\section*{Effective conductivity of a film from the mean-free-path accumulation function}

\textbf{Conventions.} A film fills $0<z<L$ and carries heat along $x$, parallel to its surfaces. Each vibrational mode has speed $v$, relaxation time $\tau$, mean free path $\Lambda=v\tau$ and heat capacity $c$ per unit volume. Speeds and relaxation times do not depend on direction and keep their bulk values in the film. The direction cosine to the film normal is $\mu$, the azimuth is $\varphi$, and $\xi=\Lambda/L$. The temperature gradient $G=dT/dx$ is small and uniform, and the state is stationary. The surfaces scatter diffusely: what leaves a surface is in equilibrium at the local temperature $T(x)$. The effective conductivity $k_{\mathrm{eff}}$ is minus the heat flux along $x$, averaged over the thickness, divided by $G$.

\subsection*{Problem 1: the reduction of one mode (6 marks)}

Find the factor $S(\xi)$ by which the film reduces the conductivity of modes with path $\Lambda$.

\textbf{Solution.} Let $g$ be the deviation of the energy density of a mode from its local equilibrium value. To first order in $G$, the Boltzmann equation in the relaxation-time form is
\begin{equation}
v\mu\,\frac{\partial g}{\partial z}+v_x cG=-\frac{g}{\tau},\qquad v_x=v\sqrt{1-\mu^2}\,\cos\varphi .
\end{equation}
For $\mu>0$ the mode leaves the surface $z=0$, where $g=0$. The solution is
\begin{equation}
g=-\tau v_x cG\left(1-e^{-z/(\Lambda\mu)}\right).
\label{eq:g}
\end{equation}
For $\mu<0$ the same expression holds with $|\mu|$ for $\mu$ and $L-z$ for $z$. Since $g\propto\cos\varphi$, its azimuthal average is zero. It therefore adds no energy density and no flux along $z$, so $T(x)$ stays independent of $z$ and the modes do not couple to one another.

The average of the bracket in (\ref{eq:g}) over the thickness is
\begin{equation}
\frac1L\int_0^L\left(1-e^{-z/(\Lambda\mu)}\right)dz
=1-\xi\mu\left(1-e^{-1/(\xi\mu)}\right).
\end{equation}
The flux along $x$ contains $v_xg\propto v_x^2$, which gives each $\mu$ the weight $1-\mu^2$ after the azimuthal average. In the bulk the exponential is absent. Division by the bulk value, with $\int_0^1(1-\mu^2)\,d\mu=2/3$, gives
\begin{equation}
S(\xi)=\frac32\int_0^1(1-\mu^2)\left[1-\xi\mu\left(1-e^{-1/(\xi\mu)}\right)\right]d\mu .
\label{eq:S}
\end{equation}

\subsection*{Problem 2: limits and slope of the reduction (6 marks)}

Show that $S(0)=1$ and $S(\infty)=0$. Find $K(\xi)=-dS/d\xi$, show that it is positive, and express both functions by exponential integrals.

\textbf{Solution.} The term subtracted in the square bracket of (\ref{eq:S}) lies between 0 and $\xi\mu$, so it vanishes for $\xi\to0$ and $S(0)=1$. With $u=1/(\xi\mu)$ the square bracket is $1-(1-e^{-u})/u$. It lies between 0 and 1 and tends to 0 for $u\to0$, so dominated convergence gives $S(\infty)=0$.

Differentiation under the integral gives
\begin{equation}
K(\xi)=\frac32\int_0^1\mu(1-\mu^2)\left[1-(1+u)e^{-u}\right]d\mu .
\label{eq:K}
\end{equation}
Because $e^u>1+u$ for $u>0$, $K$ is positive. The two limits of $S$ give its normalisation,
\begin{equation}
\int_0^\infty K(\xi)\,d\xi=S(0)-S(\infty)=1 .
\end{equation}

Define $E_n(\delta)=\int_1^\infty e^{-\delta s}s^{-n}ds$. The substitution $s=1/\mu$ turns this into $E_n(\delta)=\int_0^1\mu^{n-2}e^{-\delta/\mu}d\mu$. With $\delta=1/\xi$ and $u\mu=\delta$,
\begin{align}
S&=1-\frac{3}{2\delta}\left[\frac14-E_3(\delta)+E_5(\delta)\right],\\
K&=\frac32\left[\frac14-E_3(\delta)+E_5(\delta)-\delta\left(E_2(\delta)-E_4(\delta)\right)\right].
\end{align}

\subsection*{Problem 3: from modes to the accumulation function (6 marks)}

Let $k_{\mathrm{acc}}(\Lambda)$ be the bulk conductivity carried by modes with paths up to $\Lambda$, and let the total $k_{\mathrm{bulk}}$ be finite. Express $k_{\mathrm{eff}}(L)$ by $k_{\mathrm{acc}}$.

\textbf{Solution.} A bulk mode contributes $cv\Lambda/3$. The accumulation function is the sum of these contributions over all paths up to $\Lambda$. It does not decrease, it starts at $k_{\mathrm{acc}}(0)=0$ because a mode of zero path carries nothing, and it tends to $k_{\mathrm{bulk}}$.

By Problem 1 the film multiplies each contribution by $S(\Lambda/L)$, and the contributions add:
\begin{equation}
k_{\mathrm{eff}}(L)=\int_0^\infty S(\Lambda/L)\,dk_{\mathrm{acc}}(\Lambda).
\label{eq:direct}
\end{equation}
Integration by parts up to a path $M$ gives
\begin{equation}
\int_0^M S\,dk_{\mathrm{acc}}
=S(M/L)\,k_{\mathrm{acc}}(M)-S(0)\,k_{\mathrm{acc}}(0)
-\int_0^M k_{\mathrm{acc}}\frac{dS}{d\Lambda}\,d\Lambda .
\end{equation}
For $M\to\infty$ the first term vanishes, since $S\to0$ and $k_{\mathrm{acc}}$ is bounded. The second vanishes because $k_{\mathrm{acc}}(0)=0$. Hence
\begin{equation}
\boxed{\,k_{\mathrm{eff}}(L)=-\int_0^\infty k_{\mathrm{acc}}(\Lambda)\,\frac{dS(\Lambda/L)}{d\Lambda}\,d\Lambda
=\int_0^\infty k_{\mathrm{acc}}(L\xi)\,K(\xi)\,d\xi\,}
\label{eq:main}
\end{equation}
As $K$ is positive and has unit area, $k_{\mathrm{eff}}$ is a weighted mean of the accumulation function. As $k_{\mathrm{acc}}$ does not decrease, neither does $k_{\mathrm{eff}}$ when $L$ grows.

The sign and the normalisation can be checked on a solid with a single path $\Lambda_1$. There $k_{\mathrm{acc}}$ jumps from 0 to $k_{\mathrm{bulk}}$ at $\Lambda_1$, and (\ref{eq:main}) returns $k_{\mathrm{bulk}}\int_{\Lambda_1/L}^\infty K\,d\xi=k_{\mathrm{bulk}}S(\Lambda_1/L)$, as Problem 1 requires.

\subsection*{Problem 4: accumulation function of an alloy model (7 marks)}

A model of a silicon-germanium alloy has three branches $\omega=vq$ up to a cutoff $\omega_D$, with heat capacity $k_B$ per mode. Mass disorder and phonon-phonon scattering give the rate $1/\tau=A\omega^4+B\omega^2$. Find $k_{\mathrm{acc}}(\Lambda)$.

\textbf{Solution.} The three branches have $3\omega^2/(2\pi^2v^3)$ modes per unit volume and unit frequency. The conductivity per unit frequency is therefore
\begin{equation}
\frac13\,\frac{3k_B\omega^2}{2\pi^2v^3}\,v\,\frac{v}{A\omega^4+B\omega^2}
=\frac{k_B}{2\pi^2v}\,\frac{1}{B+A\omega^2}.
\end{equation}
Introduce
\begin{equation}
y=\omega\sqrt{A/B},\qquad Y=\omega_D\sqrt{A/B},\qquad \ell=\frac{vA}{B^2}.
\end{equation}
The path then obeys
\begin{equation}
\Lambda=\frac{\ell}{y^2(1+y^2)},\qquad
y^2=\frac{2\ell/\Lambda}{1+\sqrt{1+4\ell/\Lambda}} .
\label{eq:y}
\end{equation}
The path falls as the frequency rises, so paths up to $\Lambda$ belong to frequencies from $y(\Lambda)$ to $Y$. Integration over this range gives
\begin{equation}
\frac{k_{\mathrm{acc}}(\Lambda)}{k_{\mathrm{bulk}}}=1-\frac{\arctan y(\Lambda)}{\arctan Y},
\qquad
k_{\mathrm{bulk}}=\frac{k_B\arctan Y}{2\pi^2v\sqrt{AB}},
\label{eq:acc}
\end{equation}
for $\Lambda\ge\Lambda_{\min}=\ell/[Y^2(1+Y^2)]$, and $k_{\mathrm{acc}}=0$ below $\Lambda_{\min}$.

The path $\Lambda_f$ at which the fraction $f$ of $k_{\mathrm{bulk}}$ has accumulated follows from $y=\tan\theta$ with $\theta=(1-f)\arctan Y$:
\begin{equation}
\Lambda_f=\ell\,\frac{\cos^4\theta}{\sin^2\theta}.
\label{eq:frac}
\end{equation}

\subsection*{Problem 5: approach to the bulk value (7 marks)}

For the alloy model, find the leading difference between $k_{\mathrm{eff}}$ and $k_{\mathrm{bulk}}$ as $L\to\infty$, and a bound on it for every $L$.

\textbf{Solution.} Since $K$ has unit area, (\ref{eq:main}) and (\ref{eq:acc}) give
\begin{equation}
1-\frac{k_{\mathrm{eff}}}{k_{\mathrm{bulk}}}
=\frac{1}{\arctan Y}\int_0^\infty\arctan\left[\min\left(y(L\xi),Y\right)\right]K(\xi)\,d\xi .
\label{eq:def}
\end{equation}
The minimum accounts for paths below $\Lambda_{\min}$. From (\ref{eq:y}), $y^2\le\ell/\Lambda$, so the arctangent is at most $\sqrt{\ell/(L\xi)}$. For fixed $\xi$ and $L\to\infty$ its ratio to this bound tends to 1. What remains is the integral of $\xi^{-1/2}K$. With (\ref{eq:K}) and $\xi=1/(u\mu)$ it separates:
\begin{equation}
\int_0^\infty\frac{K(\xi)}{\sqrt{\xi}}\,d\xi
=\frac32\int_0^1(1-\mu^2)\sqrt{\mu}\,d\mu
\int_0^\infty\frac{1-(1+u)e^{-u}}{u^{3/2}}\,du .
\end{equation}
The first factor, with its prefactor, is $\frac32\left(\frac23-\frac27\right)=\frac47$. In the second, integration by parts uses the derivative $ue^{-u}$ of the numerator; the boundary terms vanish and $2\int_0^\infty\sqrt{u}\,e^{-u}du=\sqrt\pi$ remains. Thus, for every $L$,
\begin{equation}
1-\frac{k_{\mathrm{eff}}}{k_{\mathrm{bulk}}}\le\frac{4\sqrt\pi}{7\arctan Y}\sqrt{\frac{\ell}{L}} .
\label{eq:bound}
\end{equation}
Dominated convergence shows that the ratio of the two sides tends to 1 for $L\to\infty$. The right side is thus also the leading difference: it falls as $L^{-1/2}$.

\subsection*{Problem 6: silicon-germanium alloy films (8 marks)}

Apply the result to films of the alloy model with assumed speed $v$ = 5000 m/s, assumed cutoff $\omega_D$ = 4 × 10¹³ s$^{-1}$, assumed disorder coefficient $A$ = 3 × 10⁻⁴² s$^3$ and assumed phonon-phonon coefficient $B$ = 10⁻¹⁶ s. The thicknesses are 20, 100, 1000 and 10000 nm.

\textbf{Solution.} The parameters give $Y$ = 6.93 and $\ell$ = 1500 nm. By (\ref{eq:acc}) the bulk conductivity of the model is 11.5 W/(m K).

Equation (\ref{eq:frac}) measures the breadth of the path spectrum. One tenth of the bulk conductivity has accumulated at a path of 10.3 nm, one half at 1140 nm and nine tenths at 7.11 × 10⁴ nm. The last path is 6880 times the first.

Insertion of (\ref{eq:acc}) in (\ref{eq:main}) leaves one integral, which starts at $\xi=\Lambda_{\min}/L$. Its numerical values are

\begin{center}
\begin{tabular}{ccc}
$L$ (nm) & $k_{\mathrm{eff}}/k_{\mathrm{bulk}}$ & $k_{\mathrm{eff}}$ (W/(m K))\\
\hline
20 & 0.220 & 2.54\\
100 & 0.353 & 4.07\\
1000 & 0.584 & 6.73\\
10000 & 0.796 & 9.18
\end{tabular}
\end{center}

The sum over modes (\ref{eq:direct}) provides a check that does not use the integration by parts. In the variable $y$ it reads
\begin{equation}
\frac{k_{\mathrm{eff}}}{k_{\mathrm{bulk}}}
=\frac{1}{\arctan Y}\int_0^Y S\left(\frac{\ell}{L\,y^2(1+y^2)}\right)\frac{dy}{1+y^2}.
\end{equation}
For $L$ = 100 nm it gives 0.353, in agreement with the table.

For the film of 10000 nm the bound (\ref{eq:bound}) allows a relative loss of 0.275; the table value corresponds to a loss of 0.204. Setting the right side of (\ref{eq:bound}) equal to one tenth gives a thickness that is sufficient for a loss of at most one tenth:
\begin{equation}
L_{1/10}=\ell\left(\frac{40\sqrt\pi}{7\arctan Y}\right)^2 .
\end{equation}
This is 7.55 × 10⁴ nm for the assumed parameters. All these conductivities and lengths belong to the alloy model with diffuse surfaces and heat flow along the film.

The loss of conductivity levels off below one in thin films, where the bound (\ref{eq:bound}) rises above one, and the two curves draw together as the film thickens. Plotted are the full relative loss $1-k_{\mathrm{eff}}/k_{\mathrm{bulk}}$ and its bound against the thickness $L$, with $v$ = 5000 m/s, $\omega_D$ = 4 × 10¹³ s$^{-1}$, $A$ = 3 × 10⁻⁴² s$^3$ and $B$ = 10⁻¹⁶ s held fixed. The vertical line marks $L_{1/10}$, where the bound equals one tenth and the full loss is already smaller.

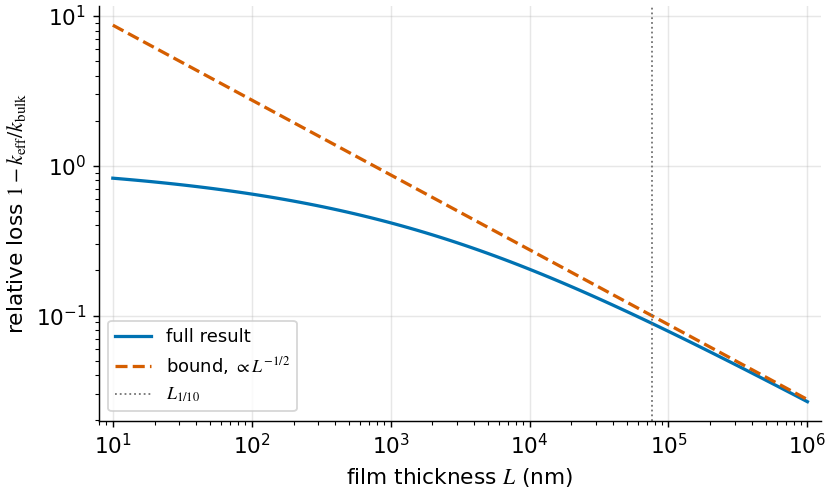

